# Dressed-state ladder, mixing angle and light shift

**Lecturer:** Take a model spin-½ defect in a doped semiconductor. A static magnetic field splits its levels $|g\rangle$ and $|e\rangle$ by $\hbar\omega_0$, and a microwave field of angular frequency $\omega_L$ drives the transition. The conventions are

$$\Delta=\omega_L-\omega_0,\qquad \Omega>0,\qquad \Omega'=\sqrt{\Omega^2+\Delta^2},$$

with $\sigma_z=|e\rangle\langle e|-|g\rangle\langle g|$, $\sigma_+=|e\rangle\langle g|$ and $\sigma_-=|g\rangle\langle e|$. The claim is that each pair $\{|g,N+1\rangle,|e,N\rangle\}$ turns into

$$|1,N\rangle=\sin\theta\,|g,N+1\rangle+\cos\theta\,|e,N\rangle,$$
$$|2,N\rangle=\cos\theta\,|g,N+1\rangle-\sin\theta\,|e,N\rangle,$$

with $\tan2\theta=-\Omega/\Delta$ and $0<2\theta<\pi$. State 1 lies $\hbar\Omega'$ above state 2. Neighbouring pairs are linked by lines at $\omega_L$ and $\omega_L\pm\Omega'$, and for $|\Delta|\gg\Omega$ the ground state shifts by $\hbar\Omega^2/(4\Delta)$.

**Student:** Why state the interval for $2\theta$? The tangent is already given.

**Lecturer:** The tangent is unchanged by $\theta\to\theta+\pi/2$, but that step turns $|1,N\rangle$ into $|2,N\rangle$ and $|2,N\rangle$ into $-|1,N\rangle$. The interval removes this ambiguity. At $\Delta=0$ it gives $2\theta=\pi/2$.

## Route A: quantised field, one block at a time

**Lecturer:** Let the field be one mode with photon operator $a$ and coupling $\lambda>0$. Leaving out the zero-point energy,

$$H=\tfrac12\hbar\omega_0\sigma_z+\hbar\omega_La^\dagger a+\hbar\lambda(\sigma_+a+\sigma_-a^\dagger).$$

**Student:** That matrix is infinite. How can two states suffice?

**Lecturer:** The coupling trades one photon for one spin excitation, so $a^\dagger a+|e\rangle\langle e|$ is conserved. The state $|g,0\rangle$ stands alone, and every other block is a pair $\{|g,N+1\rangle,|e,N\rangle\}$. The uncoupled energies are

$$E_{g,N+1}=-\tfrac12\hbar\omega_0+\hbar\omega_L(N+1),\qquad E_{e,N}=\tfrac12\hbar\omega_0+\hbar\omega_LN.$$

Their mean is $\hbar\omega_L(N+\tfrac12)$ and their difference is $E_{g,N+1}-E_{e,N}=\hbar\Delta$. Since $a|N+1\rangle=\sqrt{N+1}\,|N\rangle$, the off-diagonal element is $\hbar\lambda\sqrt{N+1}=\tfrac12\hbar\Omega_N$, with $\Omega_N=2\lambda\sqrt{N+1}$. In the order $(g,e)$ the block is

$$H_N=\hbar\omega_L(N+\tfrac12)+\frac{\hbar}{2}\begin{pmatrix}\Delta&\Omega_N\\ \Omega_N&-\Delta\end{pmatrix}.$$

Write $\Omega$ for $\Omega_N$ within one block, and set $\Delta=-\Omega'\cos2\theta$, $\Omega=\Omega'\sin2\theta$. This fixes $\theta$ in the stated interval and gives $\tan2\theta=-\Omega/\Delta$. Then

$$\begin{pmatrix}-\cos2\theta&\sin2\theta\\ \sin2\theta&\cos2\theta\end{pmatrix}\begin{pmatrix}\sin\theta\\ \cos\theta\end{pmatrix}=\begin{pmatrix}\sin(2\theta-\theta)\\ \cos(2\theta-\theta)\end{pmatrix}=\begin{pmatrix}\sin\theta\\ \cos\theta\end{pmatrix}.$$

The same matrix sends $(\cos\theta,-\sin\theta)$ to $(-\cos\theta,\sin\theta)$, its negative. The two vectors are the claimed states, with energies

$$E_{1,N}=\hbar\omega_L(N+\tfrac12)+\tfrac12\hbar\Omega',\qquad E_{2,N}=\hbar\omega_L(N+\tfrac12)-\tfrac12\hbar\Omega'.$$

**Student:** But $\Omega_N$ depends on $N$. Two neighbouring pairs then have different splittings, and the line at $\omega_L$ should itself split.

**Lecturer:** It does at finite $N$. Let $d=\Omega'_N-\Omega'_{N-1}$ for $N\ge1$. From $\Omega_N'^2-\Omega_{N-1}'^2=4\lambda^2=\Omega_N^2/(N+1)$ follows

$$d=\frac{\Omega_N^2}{(N+1)(\Omega'_N+\Omega'_{N-1})}<\frac{\Omega_N}{N+1},$$

because $\Omega'_N\ge\Omega_N$ and $\Omega'_{N-1}>0$. Each line is displaced by $d/2$ in magnitude from its claimed place, and $d\to0$ when $N\to\infty$ at fixed $\Omega_N$. In that limit neighbouring blocks also share one $\theta$.

**Student:** Energy differences alone don't show that the transitions occur.

**Lecturer:** Let the defect emit into other modes through $\sigma_-$. This operator takes $|e,N\rangle$ to $|g,N\rangle$, which belongs to the pair below. The amplitude is therefore the $e$-coefficient of the initial state times the $g$-coefficient of the final state:

| Transition, $N\to N-1$ | Angular frequency | Amplitude of $\sigma_-$ |
|---|---|---|
| $1\to1$ | $\omega_L$ | $\sin\theta\cos\theta$ |
| $2\to2$ | $\omega_L$ | $-\sin\theta\cos\theta$ |
| $1\to2$ | $\omega_L+\Omega'$ | $\cos^2\theta$ |
| $2\to1$ | $\omega_L-\Omega'$ | $-\sin^2\theta$ |

None of the amplitudes vanishes for $0<\theta<\pi/2$.

**Student:** And which dressed state is "the ground state" in the light shift?

**Lecturer:** The one that tends to $|g,N+1\rangle$ as $\Omega/|\Delta|\to0$. For $\Delta>0$, $\theta\to\pi/2$ and it is state 1. For $\Delta<0$, $\theta\to0$ and it is state 2. With $s=\Delta/|\Delta|$ its energy relative to the pair's mean changes from $\hbar\Delta/2$ to $s\hbar\Omega'/2$, so

$$\delta E_g=\frac{\hbar s}{2}(\Omega'-|\Delta|)=\frac{\hbar s\,\Omega^2}{2(\Omega'+|\Delta|)}\;\longrightarrow\;\frac{\hbar\Omega^2}{4\Delta}.$$

The other state shifts by the opposite amount, since the trace of the block is fixed.

## Route B: classical field, propagator and its frequencies

**Student:** I would trust this more without photons. Can a prescribed wave produce a ladder at all?

**Lecturer:** Yes, through its periodicity. Start from

$$H(t)=\tfrac12\hbar\omega_0\sigma_z+\tfrac12\hbar\Omega\left(\sigma_+e^{-i\omega_Lt}+\sigma_-e^{i\omega_Lt}\right)$$

and write $|\psi\rangle=e^{-i\omega_Lt\sigma_z/2}|\varphi\rangle$. Because $e^{i\omega_Lt\sigma_z/2}\sigma_+e^{-i\omega_Lt\sigma_z/2}=\sigma_+e^{i\omega_Lt}$, the time dependence cancels. The state $|\varphi\rangle$ obeys $i\hbar\,\partial_t|\varphi\rangle=K|\varphi\rangle$ with

$$K=\frac{\hbar}{2}(-\Delta\sigma_z+\Omega\sigma_x),\qquad \sigma_x=\sigma_++\sigma_-.$$

**Student:** So now you diagonalise the same matrix again?

**Lecturer:** No, I square it. Since $\sigma_z\sigma_x+\sigma_x\sigma_z=0$, $K^2=(\hbar\Omega'/2)^2$ times the identity. The even and odd terms of the exponential series then sum separately:

$$e^{-iKt/\hbar}=\cos\frac{\Omega't}{2}-\frac{2iK}{\hbar\Omega'}\sin\frac{\Omega't}{2}=P_+e^{-i\Omega't/2}+P_-e^{i\Omega't/2},$$

$$P_\pm=\frac12\left(1\pm\frac{2K}{\hbar\Omega'}\right).$$

The value of $K^2$ gives $P_\pm^2=P_\pm$ and $P_+P_-=0$. Each has trace 1, so each projects onto one state. In the order $(g,e)$,

$$P_+=\frac12\begin{pmatrix}1+\Delta/\Omega'&\Omega/\Omega'\\ \Omega/\Omega'&1-\Delta/\Omega'\end{pmatrix}.$$

A projector onto $(\sin\theta,\cos\theta)$ has diagonal $\sin^2\theta,\cos^2\theta$ and off-diagonal $\sin\theta\cos\theta$. Comparison gives $\cos2\theta=-\Delta/\Omega'$ and $\sin2\theta=\Omega/\Omega'$, hence $\tan2\theta=-\Omega/\Delta$. The orthogonal projector $P_-$ belongs to $(\cos\theta,-\sin\theta)$.

**Student:** That is two states. Where is the ladder?

**Lecturer:** Undo the frame change. Let $(u_g,u_e)$ be either vector, with $s_1=+1$ and $s_2=-1$. For any integer $n$ the solution can be written

$$|\psi_i(t)\rangle=e^{-i\varepsilon_{i,n}t/\hbar}\left[u_g\,e^{i(n+1)\omega_Lt}|g\rangle+u_e\,e^{in\omega_Lt}|e\rangle\right],$$

$$\varepsilon_{i,n}=\hbar\omega_L(n+\tfrac12)+\tfrac12s_i\hbar\Omega'.$$

The bracket has the period $2\pi/\omega_L$, so $\varepsilon_{i,n}$ is a quasi-energy, defined up to multiples of $\hbar\omega_L$. The harmonics $n+1$ with $g$ and $n$ with $e$ correspond to the photon numbers of Route A.

The lines follow from

$$\langle\psi_j|\sigma_-|\psi_i\rangle=u_g^{(j)}u_e^{(i)}\,e^{-i[\omega_L+(s_i-s_j)\Omega'/2]t}.$$

The bracket in the exponent equals $\omega_L$ for $i=j$ and $\omega_L\pm\Omega'$ otherwise, with the amplitudes of the table.

**Student:** And the light shift, without pointing to a level diagram?

**Lecturer:** Read it from the phase of a spin that starts in $|g\rangle$:

$$\langle g|e^{-iKt/\hbar}|g\rangle=\tfrac12\left(1+\tfrac{\Delta}{\Omega'}\right)e^{-i\Omega't/2}+\tfrac12\left(1-\tfrac{\Delta}{\Omega'}\right)e^{i\Omega't/2}.$$

The term $e^{-is\Omega't/2}$ has weight $\tfrac12(1+|\Delta|/\Omega')$. The other weight is

$$\frac12\left(1-\frac{|\Delta|}{\Omega'}\right)=\frac{\Omega^2}{2\Omega'(\Omega'+|\Delta|)}<\frac{\Omega^2}{4\Delta^2},$$

which vanishes as $\Omega/|\Delta|\to0$. Without the drive the phase factor is $e^{-i\Delta t/2}$. For $\Omega<|\Delta|$ the binomial series gives

$$\delta E_g=\frac{\hbar}{2}(s\Omega'-\Delta)=\frac{\hbar\Delta}{2}\left(\frac{\Omega^2}{2\Delta^2}-\frac{\Omega^4}{8\Delta^4}+\dots\right),$$

with leading term $\hbar\Omega^2/(4\Delta)$.

## What each route assumes

**Student:** Then which premises are shared?

**Lecturer:** Both take two levels, no relaxation during the evolution that defines the states, and a coupling that lacks the counter-rotating terms.  For a linearly polarised field, dropping those terms is an additional approximation. The light-shift formula further takes $\Omega/|\Delta|\to0$.

- **Route A** assumes a single quantised mode. Its states and splittings hold for each $N$, with $\Omega=\Omega_N$. The three common line positions need $N\to\infty$ at fixed $\Omega_N$.
- **Route B** assumes a prescribed classical field of constant amplitude and frequency, on which the spin does not act back. It needs no photon number, and its ladder consists of quasi-energies.

## A numerical case

**Student:** Put numbers in, with the drive above resonance.

**Lecturer:** Assume $\omega_0/2\pi=$ 10 GHz, $\Omega/2\pi=$ 2 MHz and $\Delta/2\pi=$ 10 MHz for the model defect. Then $\Omega'/2\pi=$ 10.20 MHz and $\theta=$ 84.3°. The lines lie at 9.9998, 10.0100 and 10.0202 GHz.

Here $\Delta>0$, so the ground state becomes state 1, with a $|g,N+1\rangle$ weight of 0.990. Its shift divided by $2\pi\hbar$ is 100 kHz from $\Omega^2/(4\Delta)$ and 99.0 kHz from the square root.

**Student:** The upper level moves the opposite way, so the transition frequency changes by twice that.

**Lecturer:** Yes, by $-\Omega^2/(2\Delta)$, which is −200 kHz here. Reversing the sign of $\Delta$ reverses both level shifts.

The uncoupled levels cross at $\Delta=0$, whereas the dressed levels stay apart, with a smallest separation of $\hbar\Omega$ there. The energies are plotted relative to the pair's mean against $\Delta/2\pi$, with $\Omega/2\pi$ held at 2 MHz. Away from resonance each dressed level approaches an uncoupled one, and the remaining gap between them is the light shift: the $|g,N+1\rangle$ level is pushed up for $\Delta>0$ and down for $\Delta<0$.

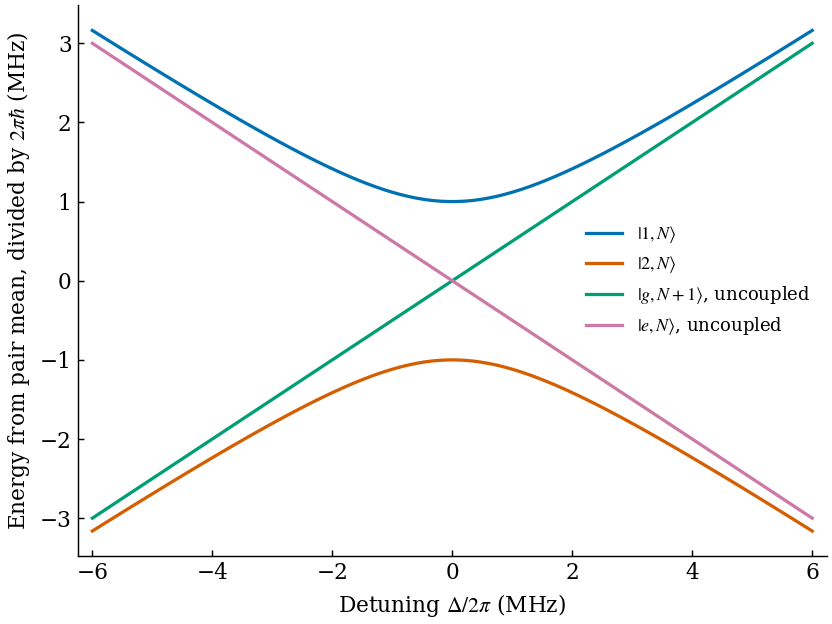

